\section*{The scheme and the law}

\paragraph{What the constants count.}
Ozone is taken to decay through three elementary steps,
\begin{equation}\label{eq:scheme}
\begin{aligned}
\mathrm{O_3+M}&\to\mathrm{O+O_2+M}, & r_1&=k_1[\mathrm{M}][\mathrm{O_3}],\\
\mathrm{O+O_2+M}&\to\mathrm{O_3+M}, & r_r&=k_r[\mathrm{M}][\mathrm{O}][\mathrm{O_2}],\\
\mathrm{O+O_3}&\to 2\,\mathrm{O_2}, & r_2&=k_2[\mathrm{O}][\mathrm{O_3}].
\end{aligned}
\end{equation}
Brackets denote number densities, and each $r$ counts reaction events per unit volume and time, so no stoichiometric factor is hidden in a rate constant. M is any collision partner. The first two steps are taken in their low-pressure form, proportional to $[\mathrm{M}]$, with one collision efficiency for all partners.

\paragraph{What the pulse is.}
The pulse is a well-mixed parcel of gas that takes the temperature of the deposition chamber at $t=0$ and then keeps its temperature and volume. It exchanges no matter with its surroundings, no other reaction occurs in it, and $[\mathrm{M}]$ is held at its initial value. Write
\begin{equation}\label{eq:names}
x=[\mathrm{O_3}],\quad y=[\mathrm{O_2}],\quad z=[\mathrm{O}],\quad
a=k_1[\mathrm{M}],\quad b=k_r[\mathrm{M}].
\end{equation}
The parcel starts with $x=x_0>0$, $y=y_0\ge 0$ and $z=0$. Three combinations recur:
\begin{equation}\label{eq:comb}
\lambda=by+k_2x,\qquad p=\frac{k_2x}{\lambda},\qquad \beta=\frac{b}{k_2}.
\end{equation}

\paragraph{What is to be shown.}
With steady oxygen atoms, the ozone loss rate $R=-d[\mathrm{O_3}]/dt$ is
\begin{equation}\label{eq:law}
R=\frac{2k_1k_2[\mathrm{M}][\mathrm{O_3}]^2}{k_r[\mathrm{M}][\mathrm{O_2}]+k_2[\mathrm{O_3}]}=2apx .
\end{equation}
The rate of the overall reaction $2\,\mathrm{O_3}\to3\,\mathrm{O_2}$ is $R/2$. The first route obtains \eqref{eq:law} as a limit of the coupled rate equations. The second follows single atoms and counts their fates, without a differential equation for $z$.

\section*{First route: eliminating the fast variable}

\paragraph{The equations before any limit.}
Each density changes at the sum of the event rates in \eqref{eq:scheme}, weighted by the number of its particles made or consumed per event. With a dot for $d/dt$,
\begin{equation}\label{eq:ode}
\begin{aligned}
\dot x&=-ax+byz-k_2xz,\\
\dot y&=ax-byz+2k_2xz,\\
\dot z&=ax-byz-k_2xz.
\end{aligned}
\end{equation}

\paragraph{Two sums worth taking first.}
The combination $3\dot x+2\dot y+\dot z$ vanishes, which expresses the conservation of oxygen nuclei. Therefore
\begin{equation}\label{eq:cons}
y=Y-\tfrac32x-\tfrac12z,\qquad Y=y_0+\tfrac32x_0,
\end{equation}
where $Y$ is the density of $\mathrm{O_2}$ after complete decay. Adding the first and third equations of \eqref{eq:ode} gives
\begin{equation}\label{eq:odd}
\dot x+\dot z=-2k_2xz .
\end{equation}
Dissociation and recombination cancel in this sum because they convert $\mathrm{O_3}$ and O into each other one for one. The third step removes one of each, and this supplies the factor 2.

\paragraph{Why the atoms are few.}
The atom balance can be rearranged as
\begin{equation}\label{eq:bound}
\dot z=k_2x\left(\frac{a}{k_2}-z\right)-byz .
\end{equation}
The right side cannot be positive once $z$ reaches $a/k_2$. A solution that starts from $z=0$ therefore obeys $z\le a/k_2$ at all times. This bound provides the scale on which to measure $z$.

\paragraph{Where the small parameter sits.}
Introduce $u=x/x_0$, $v=y/x_0$, $w=k_2z/a$ and the scaled time $s=at$. Dividing the equations for $x$ and $z$ by $ax_0$ gives
\begin{equation}\label{eq:scaled}
\frac{du}{ds}=-u+\beta vw-uw,\qquad
\varepsilon\frac{dw}{ds}=u-(\beta v+u)\,w,
\end{equation}
with
\begin{equation}\label{eq:eps}
\varepsilon=\frac{a}{k_2x_0},\qquad
v=\frac{y_0}{x_0}+\tfrac32(1-u)-\tfrac12\varepsilon w .
\end{equation}
The parameter $\varepsilon$ is the upper bound on the atom density divided by the initial ozone density. It multiplies the derivative of $w$ and not that of $u$, so for small $\varepsilon$ the atoms are the fast variable.

\paragraph{Why the derivative may be dropped.}
Let $\varepsilon\to0$ at fixed $\beta$ and $y_0/x_0$. The second equation of \eqref{eq:scaled} becomes algebraic and has the single root
\begin{equation}\label{eq:root}
\bar w=\frac{u}{\beta v+u},\qquad\text{that is,}\qquad \bar z=\frac{ax}{\lambda}.
\end{equation}
Tikhonov's theorem justifies this replacement if the right sides are smooth, the root is isolated and attracting, and the initial value lies in its basin of attraction. On the fast time $\sigma=s/\varepsilon$, with $u$ fixed, the fast equation reads
\begin{equation}\label{eq:fast}
\frac{d(w-\bar w)}{d\sigma}=-(\beta v+u)(w-\bar w).
\end{equation}
The coefficient $\beta v+u$ is linear in $u$ and positive at both $u=0$ and $u=1$, so it is positive in between. The root thus attracts every initial value, and the polynomial right sides are smooth. By the theorem, $u$ and $w$ converge to the solution of the reduced problem on any finite interval of $s$ that begins after $s=0$.

\paragraph{The reduced equation.}
Inserting \eqref{eq:root} in the first equation of \eqref{eq:scaled} gives
\begin{equation}\label{eq:reduced}
\frac{du}{ds}=-u+\frac{(\beta v-u)\,u}{\beta v+u}=-\frac{2u^2}{\beta v+u}.
\end{equation}
Multiplication by $-ax_0$ restores the units and yields $R=2ak_2x^2/(by+k_2x)$, which is \eqref{eq:law}.

\paragraph{Steady does not mean constant.}
The steady density $\bar z$ drifts as the ozone is used up. To find the effect of the drift, solve the atom balance for $z=(ax-\dot z)/\lambda$ and insert this in \eqref{eq:odd}. No limit is involved, and the result is
\begin{equation}\label{eq:residual}
R=2apx+(1-2p)\,\dot z .
\end{equation}
Along the reduced solution $y=Y-\tfrac32x$, so that
\begin{equation}\label{eq:delta}
\lambda=bY+\left(k_2-\tfrac32b\right)x,\qquad
\delta\equiv\frac{d\bar z}{dx}=\frac{abY}{\lambda^2}.
\end{equation}
To first order $\dot z=-\delta R$. The term that \eqref{eq:law} omits is then a fraction $|1-2p|\,\delta$ of the rate, and this is at most $\delta$ because $0\le p\le1$.

\section*{Second route: counting the fates of atoms}

\paragraph{The unit of bookkeeping.}
Call an episode the history that begins when an ozone molecule dissociates and ends when the atom so released reacts. Each ozone molecule dissociates with probability $a$ per unit time, so episodes begin at the mean rate $ax$ per unit volume. During an episode the surrounding densities $x$ and $y$ are treated as fixed.

\paragraph{How long an atom lives.}
In a short interval $d\tau$ a given atom recombines with probability $by\,d\tau$ and reacts with ozone with probability $k_2x\,d\tau$, whatever its age $\tau$. The two endings exclude each other, so their probabilities add to $\lambda\,d\tau$. Cut the age into $n$ equal intervals and require survival through each of them:
\begin{equation}\label{eq:survival}
S(\tau)=\lim_{n\to\infty}\left(1-\frac{\lambda\tau}{n}\right)^n=e^{-\lambda\tau}.
\end{equation}
The mean lifetime is $\int_0^\infty S\,d\tau=1/\lambda$. The denominator of \eqref{eq:law} is thus the inverse lifetime of an atom.

\paragraph{How its life ends.}
To end on ozone between the ages $\tau$ and $\tau+d\tau$, the atom must first survive to $\tau$ and then react. Summing over all ages,
\begin{equation}\label{eq:branch}
\int_0^\infty e^{-\lambda\tau}k_2x\,d\tau=\frac{k_2x}{\lambda}=p .
\end{equation}
The same integral with $by$ in place of $k_2x$ gives the probability $1-p$ of recombination.

\paragraph{The ledger.}
An episode that ends in recombination returns the ozone molecule with which it began, and its net loss is zero. An episode that ends on ozone has consumed two molecules, one at each end, and has made three of $\mathrm{O_2}$. The mean loss rate is the rate of episodes times the mean loss per episode:
\begin{equation}\label{eq:ledger}
R=ax\,\bigl[\,0\cdot(1-p)+2\cdot p\,\bigr]=\frac{2ak_2x^2}{by+k_2x}.
\end{equation}
This is again \eqref{eq:law}. It contains no triple count of ozone: one factor $x$ counts the beginnings, the other belongs to the branching probability, and the 2 is the loss per destructive episode.

\paragraph{What the oxygen inhibits.}
At fixed $[\mathrm{M}]$, oxygen leaves the rate of dissociation unchanged and makes more of the dissociations fruitless. For independent episodes, the first destructive one is the $n$th with probability $p(1-p)^{n-1}$. The mean number of dissociations spent on destroying one pair of ozone molecules is therefore
\begin{equation}\label{eq:tries}
\sum_{n=1}^\infty np(1-p)^{n-1}=\frac1p=1+\frac{k_r[\mathrm{M}][\mathrm{O_2}]}{k_2[\mathrm{O_3}]}.
\end{equation}

\paragraph{Episodes that are still open.}
The ledger books each episode as though it were complete, but at time $t$ no atom is older than $t$. The density of living atoms with ages in $d\tau$ is $axe^{-\lambda\tau}d\tau$. Each removes ozone at the mean net rate $k_2x-by$, and the dissociations themselves remove $ax$. Hence
\begin{equation}\label{eq:startup}
\begin{aligned}
R(t)&=ax+(k_2x-by)\int_0^t axe^{-\lambda\tau}\,d\tau\\
&=ax\left[2p+(1-2p)e^{-\lambda t}\right].
\end{aligned}
\end{equation}
The loss starts at the bare dissociation rate $ax$ and relaxes to \eqref{eq:law} on the time scale $1/\lambda$. The same count for $\mathrm{O_2}$, with $2k_2x-by$ in place of $k_2x-by$, gives the formation rate $ax[3p+(1-3p)e^{-\lambda t}]$.

\paragraph{The steady density as a by-product.}
Adding up the living atoms gives
\begin{equation}\label{eq:alive}
z(t)=\frac{ax}{\lambda}\left(1-e^{-\lambda t}\right),
\end{equation}
which tends to the birth rate times the mean lifetime, the value $\bar z$ of \eqref{eq:root}. Its derivative at fixed $x$ and $y$ is $axe^{-\lambda t}$. With this for $\dot z$, the identity \eqref{eq:residual} of the first route reproduces \eqref{eq:startup}, so the routes agree on the start-up as well.

\section*{What each route assumes}

\paragraph{Premises in common.}
Both routes use the three steps \eqref{eq:scheme} with fixed rate constants, in a closed, uniform parcel with fixed $[\mathrm{M}]$. Neither assumes that dissociation and recombination are in equilibrium. With steady atoms $r_r/r_1=by/\lambda=1-p$, so that equilibrium is the special case $p\to0$.

\paragraph{Premises of the first route.}
The densities are smooth functions that obey mass action, and nothing is assumed about the history of one atom. The limit is $\varepsilon\to0$ at fixed $\beta$ and $y_0/x_0$, on a finite interval of scaled time that excludes the starting instant. The densities $x$ and $y$ are not frozen. For finite $\varepsilon$, the first-order measure of the omitted term is $\delta$.

\paragraph{Premises of the second route.}
The reaction probabilities do not depend on the age of the atom, and the atoms act independently in the mean densities, with no preference for the molecule they were split from. The surroundings must change little in one lifetime. By \eqref{eq:startup} ozone is lost at a rate of at most $2ax$, and $\mathrm{O_2}$ forms at a rate of at most $3ax$. In a time $1/\lambda$ the density $x$ thus changes by a fraction of at most $2a/\lambda$, and $by$ changes by at most $3\beta a/\lambda$ times $\lambda$. Freezing the surroundings and dropping the start-up term are justified, respectively, by
\begin{equation}\label{eq:conditions}
(2+3\beta)\frac{a}{\lambda}\ll1,\qquad |1-2p|\,e^{-\lambda t}\ll2p .
\end{equation}

\paragraph{The two small parameters differ.}
At the start $a/\lambda=\varepsilon p$. A dilute pulse in oxygen, with small $p$, can therefore satisfy the first condition of \eqref{eq:conditions} even when $\varepsilon$ is not small. Conversely, a small $\varepsilon$ does not by itself keep $a/\lambda$ small late in the decay, when $\lambda$ approaches $bY$. For $\beta\le\tfrac23$, equation \eqref{eq:delta} gives $\lambda\ge bY$, and one number bounds the measures of both routes throughout the decay:
\begin{equation}\label{eq:eta}
\delta\le\frac{a}{\lambda}\le\eta,\qquad \eta=\frac{a}{bY}=\frac{k_1}{k_rY}.
\end{equation}

\paragraph{What the absence of other sinks means.}
Suppose that a wall or a precursor removes atoms with a uniform first-order constant $k_s$ and has no other effect. The ledger gains a third ending, of probability $k_s/(\lambda+k_s)$, which costs one ozone molecule. The loss rate becomes
\begin{equation}\label{eq:sink}
R_s=ax\,\frac{2k_2x+k_s}{\lambda+k_s}=2apx\,\frac{1+k_s/(2k_2x)}{1+k_s/\lambda}.
\end{equation}
The condition $k_s\ll k_2x$ recovers \eqref{eq:law}. The weaker condition $k_s\ll\lambda$ does not suffice when $p$ is small.

\section*{The law applied to a pulse}

\paragraph{The orders are not constants.}
Logarithmic differentiation of \eqref{eq:law}, with the other two densities fixed each time, gives
\begin{equation}\label{eq:orders}
\frac{\partial\ln R}{\partial\ln x}=2-p,\qquad
\frac{\partial\ln R}{\partial\ln y}=-(1-p),\qquad
\frac{\partial\ln R}{\partial\ln[\mathrm{M}]}=p .
\end{equation}
For $p\to1$ the law is $R=2k_1[\mathrm{M}]x$, first order in ozone and free of inhibition. For $p\to0$ it is $R=2(k_1k_2/k_r)\,x^2/y$, second order in ozone, inverse first order in oxygen and independent of $[\mathrm{M}]$. The crossover $p=\tfrac12$ lies at $x=\beta y$.

\paragraph{The product belongs in the integral.}
With $y=Y-\tfrac32x$ and $g=1-\tfrac32\beta$, the law separates into $2a\,dt=-(g/x+\beta Y/x^2)\,dx$. Integration from $x_0$ gives
\begin{equation}\label{eq:integrated}
2at=g\ln\frac{x_0}{x}+\beta Y\left(\frac1x-\frac1{x_0}\right),\qquad
t_{1/2}=\frac{g\ln2+\beta Y/x_0}{2a}.
\end{equation}
At fixed $[\mathrm{M}]$ and $x_0$, the half-life $t_{1/2}$ rises linearly with the initial oxygen density. For $g>0$ put $q=\beta Y/(gx)$, with initial value $q_0$. Then $qe^q=q_0\exp(q_0+2at/g)$, and the principal branch $W$ of the Lambert function gives
\begin{equation}\label{eq:lambert}
\frac{x}{x_0}=\frac{q_0}{W\!\left(q_0\,e^{\,q_0+2at/g}\right)} .
\end{equation}
At long times the term in $1/x$ dominates \eqref{eq:integrated}, and the tail is $x\simeq k_rY/(2k_1k_2t)$.

\paragraph{A model oxide deposition chamber.}
The chamber is at $550$~K. Assume a pressure $P=80$~kPa, an ozone mole fraction of $1$\,\% and a travel time to the wafer of $t_r=0.5$~s. The rate constants at this temperature are assumed to be $k_1=10^{-18}$~cm$^3$/s, $k_r=1.5 \times 10^{-34}$~cm$^6$/s and $k_2=2 \times 10^{-13}$~cm$^3$/s, so the results below are those of the model. The ideal gas law gives $[\mathrm{M}]=P/(k_BT)=1.05 \times 10^{19}$~cm$^{-3}$, whence $a=10.5$~s$^{-1}$, $\beta=0.00790$ and $\varepsilon=5.00 \times 10^{-4}$. The table compares three assumed oxygen fractions, any remainder being an inert diluent.

\begin{center}
\begin{tabular}{cccccc}
\hline
Initial $\mathrm{O_2}$ (\%) & $p(0)$ & $t_{1/2}$ (ms) & $x(t_r)/x_0$ & $p(t_r)$ & $\eta$\\
\hline
$0$ & $1$ & $33.1$ & $0.00255$ & $0.177$ & $0.042$\\
$20$ & $0.864$ & $40.6$ & $0.0242$ & $0.125$ & $0.0029$\\
$99$ & $0.561$ & $70.2$ & $0.0889$ & $0.101$ & $6.3 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}

\paragraph{Reading the table.}
Since $\beta<\tfrac23$, the bound \eqref{eq:eta} applies, and the last column bounds the first-order relative correction to the rate. In the last row an atom initially lives $0.0266$~ms, less than a thousandth of the ozone half-life. All three pulses begin with $p>\tfrac12$ and arrive with $p<\tfrac12$, so each crosses into the inhibited regime on its way. Without recombination the surviving fraction would be $e^{-2at_r}=2.66 \times 10^{-5}$. The pulse that enters without oxygen retains $96$ times as much, through the oxygen that its own decay produces. Replacing the diluent by oxygen lengthens the half-life by a further factor of $2.12$ and raises the ozone density at the wafer by a factor of $34.8$.

The integrated law \eqref{eq:lambert} gives the whole decay on the way to the wafer, and the figure shows it for the three pulses at $550$~K, $80$~kPa and an initial ozone fraction of $1$\,\%. On the logarithmic scale the decay without recombination, $e^{-2at}$, is a straight line, which the pulse that enters without oxygen follows at first and then leaves as its own product accumulates. The more oxygen a pulse starts with, the earlier it departs from this line and the more ozone it delivers.

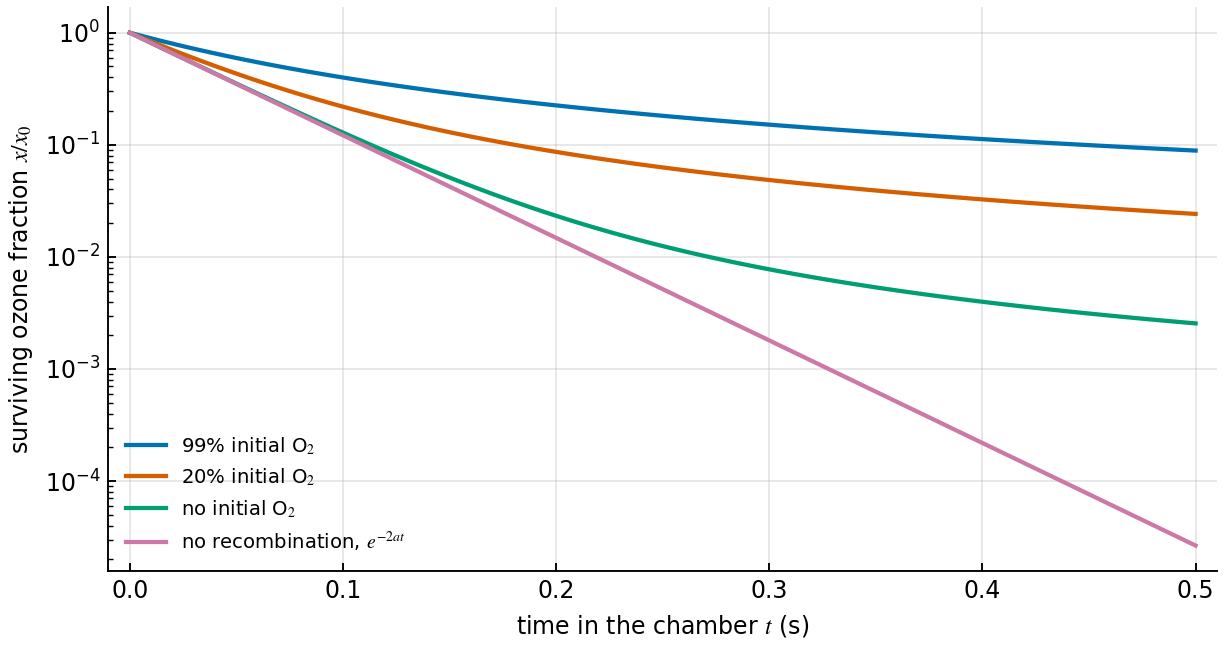

